Amplitude and frequency specification for a spin-flip pulse: comments in the margin

The line under comment. A square π pulse has a static relative amplitude error a and a static detuning D. Judged in the frame that rotates with the drive, its average gate infidelity is

ε = (π²/6) a² + (2/3) (D/Ω)² + terms of third order in a and D/Ω, (1)

where Ω is the intended angular Rabi frequency.

Comment 1. What is assumed before the first formula

The spin is a two-level system with basis states ↑ and ↓, the eigenstates of σz with eigenvalues +1 and −1. Its angular precession frequency is ω₀. The pulse has angular frequency ω, starts at t = 0 and ends at t = T. During the pulse the Hamiltonian is

H(t) = (ħω₀/2) σz + ħΩ(1 + a) cos(ωt) σx. (2)

"Square" means that the factor Ω(1 + a) is constant between 0 and T. "Static" means that a and D = ω₀ − ω are constant during the pulse. Relaxation and noise within the pulse are left out of the model.

The duration is calculated from the intended Rabi frequency:

T = π/Ω. (3)

The actual Rabi frequency Ω(1 + a) does not enter T. If it did, the amplitude error would cancel from the rotation angle on resonance.

The word "resonant" describes the intended pulse, for which D = 0. The detuning D is the departure from that intention. It collects an error of the source frequency ω and a shift of the spin frequency ω₀, since both enter through their difference.

Comment 2. Where the drive frame comes from

Define the state in the drive frame by ψ_d = exp(iωtσz/2) ψ. Differentiating the exponential adds −(ħω/2)σz to the Hamiltonian, so the first term of (2) becomes (ħD/2)σz. The second term needs the identity

exp(iωtσz/2) σx exp(−iωtσz/2) = σx cos ωt − σy sin ωt. (4)

Multiplying by cos ωt gives

½σx + ½(σx cos 2ωt − σy sin 2ωt).

The rotating-wave premise is now used: the terms at 2ω are dropped. What remains is constant in time:

H_d = (ħ/2) [Ω(1 + a) σx + D σz]. (5)

The factor ½ from the product of cosines is the reason why (2) carries ħΩ and (5) carries ħΩ/2. With (5), a resonant spin turns through the angle Ω(1 + a)t, which is what "angular Rabi frequency" means here.

Comment 3. The evolution without an expansion

Write δ = D/Ω and

q = √[(1 + a)² + δ²]. (6)

The operator K = [(1 + a)σx + δσz]/q satisfies K² = 1, because σx² = σz² = 1 and σxσz + σzσx = 0. By (3) and (5), the evolution over the whole pulse is U = exp(−iπqK/2). In the exponential series the even powers of K are 1 and the odd powers are K, so

U = cos(πq/2) − i sin(πq/2) [(1 + a)σx + δσz]/q. (7)

For a = δ = 0 this gives V = −iσx, which is the target gate. The phase −i is common to both basis states and has no effect on the fidelity defined below.

Comment 4. The error as an operator

The operator M = V†U equals 1 for a perfect pulse. With V† = iσx, σx² = 1 and σxσz = −iσy, equation (7) gives

M = m₀ − i(m_x σx + m_y σy + m_z σz), (8)

m₀ = sin(πq/2) (1 + a)/q,
m_x = −cos(πq/2),
m_y = sin(πq/2) δ/q,
m_z = 0.

All four components are real, and their squares add up to 1:

m₀² + m_y² = sin²(πq/2), since (1 + a)² + δ² = q²,
m_x² = cos²(πq/2).

Comment 5. Where the factor 2/3 comes from

For an input state ψ the target output is Vψ and the actual output is Uψ. Their squared overlap is |⟨ψ|M|ψ⟩|². The average gate fidelity F is the mean of this quantity over all pure input states, distributed uniformly on the Bloch sphere, and ε = 1 − F.

Let r be the unit Bloch vector of ψ, so that ⟨ψ|σ|ψ⟩ = r. Then (8) gives ⟨ψ|M|ψ⟩ = m₀ − i m·r, and since all components are real,

|⟨ψ|M|ψ⟩|² = m₀² + (m·r)². (9)

On the uniform sphere the mean of r_x r_y vanishes, because reversing r_x leaves the distribution unchanged. The same holds for the other mixed products. The means of r_x², r_y² and r_z² are equal by symmetry and add up to 1, so each is 1/3. Therefore F = m₀² + |m|²/3. With m₀² = 1 − |m|²,

ε = (2/3) |m|². (10)

The missing third has a direct meaning. The error M is a rotation about the axis m, and the component of r along that axis is not moved by it.

Comment 6. The closed form

Inserting the components from (8) into (10) gives

ε = (2/3) [cos²(πq/2) + sin²(πq/2) δ²/q²]. (11)

This follows from (5) for every a > −1 and every δ. Two special cases isolate the two coefficients in (1).

First, put δ = 0. Then q = 1 + a and ε = (2/3) sin²(πa/2), whose leading term is (2/3)(πa/2)² = (π²/6)a².

Second, choose the amplitude such that q = 1, which means 1 + a = √(1 − δ²) with |δ| < 1. The cosine vanishes, the sine is 1, and ε = (2/3)δ². In this case a is itself of second order in δ, so a² contributes at fourth order.

Comment 7. The expansion, with the orders counted

Treat a and δ as small quantities of the same order. From (6), q² = 1 + 2a + a² + δ². The square root expands as √(1 + x) = 1 + x/2 − x²/8 + …, with x = 2a + a² + δ². To second order

q = 1 + a + a²/2 + δ²/2 − (2a)²/8 = 1 + a + δ²/2. (12)

The two terms in a² cancel, as they must, because q = 1 + a when δ = 0.

Now cos(πq/2) = −sin[π(q − 1)/2] = −πa/2 + second order. Its square is

cos²(πq/2) = π²a²/4 + third order. (13)

The shift δ²/2 of the rotation angle in (12) therefore does not reach the second-order infidelity. It enters the cosine at second order, and the cosine is squared.

In the other term of (11), the factor δ² is already of second order. Its companions sin²(πq/2) and 1/q² may be replaced by their values at a = δ = 0, which are both 1. Hence

sin²(πq/2) δ²/q² = δ² + third order. (14)

Adding (13) and (14) and multiplying by 2/3 gives (1).

Comment 8. Why there is no mixed term, and what comes next

Equation (11) contains δ through δ² alone, so reversing the sign of D leaves ε unchanged. A term proportional to aδ would change sign, so its coefficient is zero.

The third-order term follows by keeping one more order. From (12), cos²(πq/2) contributes (π²/4)aδ². From 1/q² = 1 − 2a + …, the other term contributes −2aδ². The sum, multiplied by 2/3, is

third-order term = (π²/6 − 4/3) aδ². (15)

There is no term in a³, since ε = (2/3) sin²(πa/2) at δ = 0 is even in a.

Comment 9. Why the detuning does not count as a phase DT

A free spin with detuning D turns about z by DT = πδ in the time T. Treated as a complete error, that angle would give m_z = πδ/2 and the coefficient π²/6 for δ². The coefficient in (1) is 2/3 instead, because the drive turns the spin while the detuning acts.

To first order in D, with a = 0, the error is collected in the frame that follows the intended rotation. There σz becomes σz cos Ωt + σy sin Ωt, and

M = 1 − i (D/2) ∫₀ᵀ (σz cos Ωt + σy sin Ωt) dt. (16)

Over half a turn the cosine integrates to 0 and the sine to 2/Ω. The result is M = 1 − iδσy, which agrees with m_y = δ and m_z = 0 from (8). The detuning leaves a residual rotation by 2δ about y. The amplitude error leaves a residual rotation by πa about x. These axes are perpendicular, so the squares of the two angles add.

Comment 10. Gate infidelity is not the flip failure

Prepare ↓, apply the pulse and measure ↑. By (7) the probability of a flip is

P = |⟨↑|U|↓⟩|² = sin²(πq/2) (1 + a)²/q² = m₀². (17)

The failure probability is 1 − P = |m|² = (3/2)ε. To second order it equals π²a²/4 + δ². A specification written for the flip of a basis state and one written for the average gate therefore differ by the factor 3/2 at the same number.

Comment 11. What "judged in the drive frame" decides

A clock that follows the spin frequency ω₀ defines another frame. Let the two frames coincide at the time t₀ = κT. The state in the spin frame is ψ_s = exp[iD(t − t₀)σz/2] ψ_d, so the pulse acts there as

U_s = exp[iD(T − t₀)σz/2] U exp[iDt₀σz/2]. (18)

Keep −iσx as the target in this frame. In the trace of V†U_s the right-hand exponential can be moved to the front and then through σx, which reverses the sign of its exponent. The two exponentials combine into exp(iφσz/2), with

φ = D(T − 2t₀) = πδ(1 − 2κ). (19)

The component m₀ is half the trace of V†U_s, and it becomes m₀ cos(φ/2). Since V†U_s also has the real form (8), equation (10) still applies, and

ε_s = (2/3) [1 − m₀² cos²(φ/2)]. (20)

To second order this is

ε_s = (π²/6)a² + (2/3) [1 + π²(1 − 2κ)²/4] δ². (21)

If the frames coincide at the middle of the pulse, κ = ½ and (1) is recovered. If they coincide at its start, κ = 0 and the detuning term grows by the factor 1 + π²/4 = 3.47. The flip probability (17) is the same in both frames, because rotations about z multiply the basis states by phases.

Comment 12. A timing error joins the amplitude error

Let the duration be T(1 + τ) with a small static τ. The angle πq in (7) becomes πq(1 + τ), and the axis stays the same. In (13), a is then replaced by a + τ at leading order, so

ε = (π²/6)(a + τ)² + (2/3)δ² + third order. (22)

Amplitude and duration errors add with their signs before they are squared. An amplitude that is too high can thus be offset by a pulse that is too short, while the detuning term remains.

Comment 13. From the formula to a specification

Let ε_b be the infidelity allowed for the pulse. To second order, the permitted pairs (a, D) fill an ellipse:

(a/a_m)² + (D/D_m)² ≤ 1, a_m = √(6ε_b)/π, D_m = Ω√(3ε_b/2). (23)

The semi-axis a_m is the limit for a perfectly tuned drive, and D_m is the limit for a perfect amplitude. A data sheet that states separate limits |a| ≤ A and |D| ≤ B describes a rectangle. The right side of (1) grows with |a| and with |D|, so its largest value on the rectangle lies at the corners. The frequency limit that belongs to a given A is therefore

B = Ω √[(3/2)(ε_b − π²A²/6)], provided π²A²/6 < ε_b. (24)

D and Ω must be of the same kind. Either both are angular frequencies, or both are divided by 2π. Mixing the two kinds changes the detuning term by the factor 4π² or its inverse.

At fixed D, a larger Ω lowers the detuning term as 1/Ω². At fixed relative error a, the amplitude term does not change with Ω, and it sets the lower bound (π²/6)a² on the second-order result.

Comment 14. Errors that differ from pulse to pulse

Suppose that a and D are constant within each pulse but vary from one pulse to the next within a small range. Averaging (1) gives

⟨ε⟩ = (π²/6)⟨a²⟩ + (2/3)⟨D²⟩/Ω² (25)

to second order. Each mean square is the variance plus the square of the mean, so a constant offset counts in the same way as a spread. A correlation between a and D does not enter at this order, because (1) has no mixed term.

Comment 15. One pulse in numbers

Take an electron spin in a silicon quantum dot, modelled as the two-level system of Comment 1. The Rabi frequency is Ω/2π = 1 MHz, the amplitude limit is A = 0.1 percent, and the infidelity budget is set to ε_b = 10⁻⁵.

Pulse duration, from (3): T = 500 ns.

Amplitude term at the limit: π²A²/6 = 1.64 × 10⁻⁶.

Part of the budget left for detuning: 8.36 × 10⁻⁶.

Frequency limit in the drive frame, from (24): B/2π = 3.54 kHz.

At this corner, with a = +A, the closed form (11) gives an infidelity that differs from the budget by the relative amount 3.8 × 10⁻⁴. The flip failure that corresponds to the full budget is (3/2)ε_b = 1.50 × 10⁻⁵.

If the gate is judged instead in the spin frame aligned at the start of the pulse, (21) with κ = 0 reduces the frequency limit to 1.90 kHz.

The amplitude limit A is varied in the plot of the second-order frequency limit B/2π for both frames, with Ω/2π = 1 MHz and ε_b = 10⁻⁵ held fixed. Both limits fall slowly at first and then steeply towards zero as A approaches a_m = 0.247 percent. At each A below a_m, the limit in the spin frame is smaller than that in the drive frame by the same factor, 1.86.

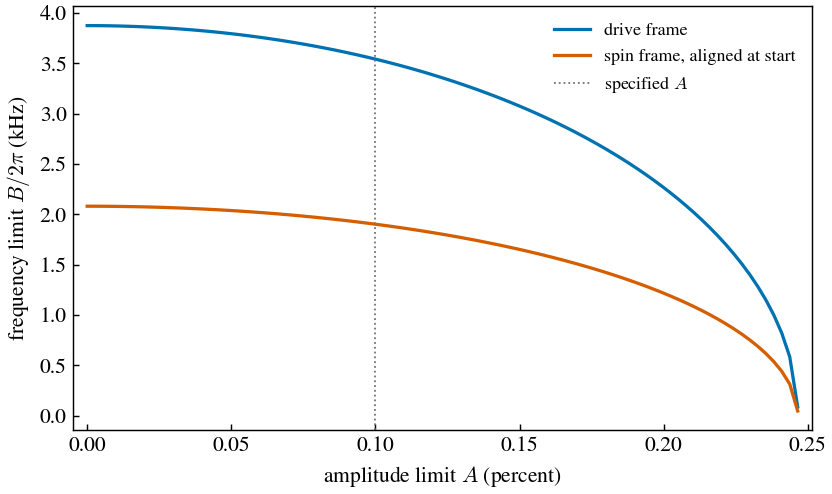

The drive-frame limit can also be read as a limit on the static magnetic field. With ħω₀ = gμ_B B₀ and an assumed g factor of 2, a correctly set source frequency leaves room for a field offset of

ΔB₀ = h(B/2π)/(gμ_B) = 126 nT.

For this model spin, the specification in the drive frame is an amplitude within ±0.1 percent and a drive frequency within ±3.54 kHz of the spin frequency.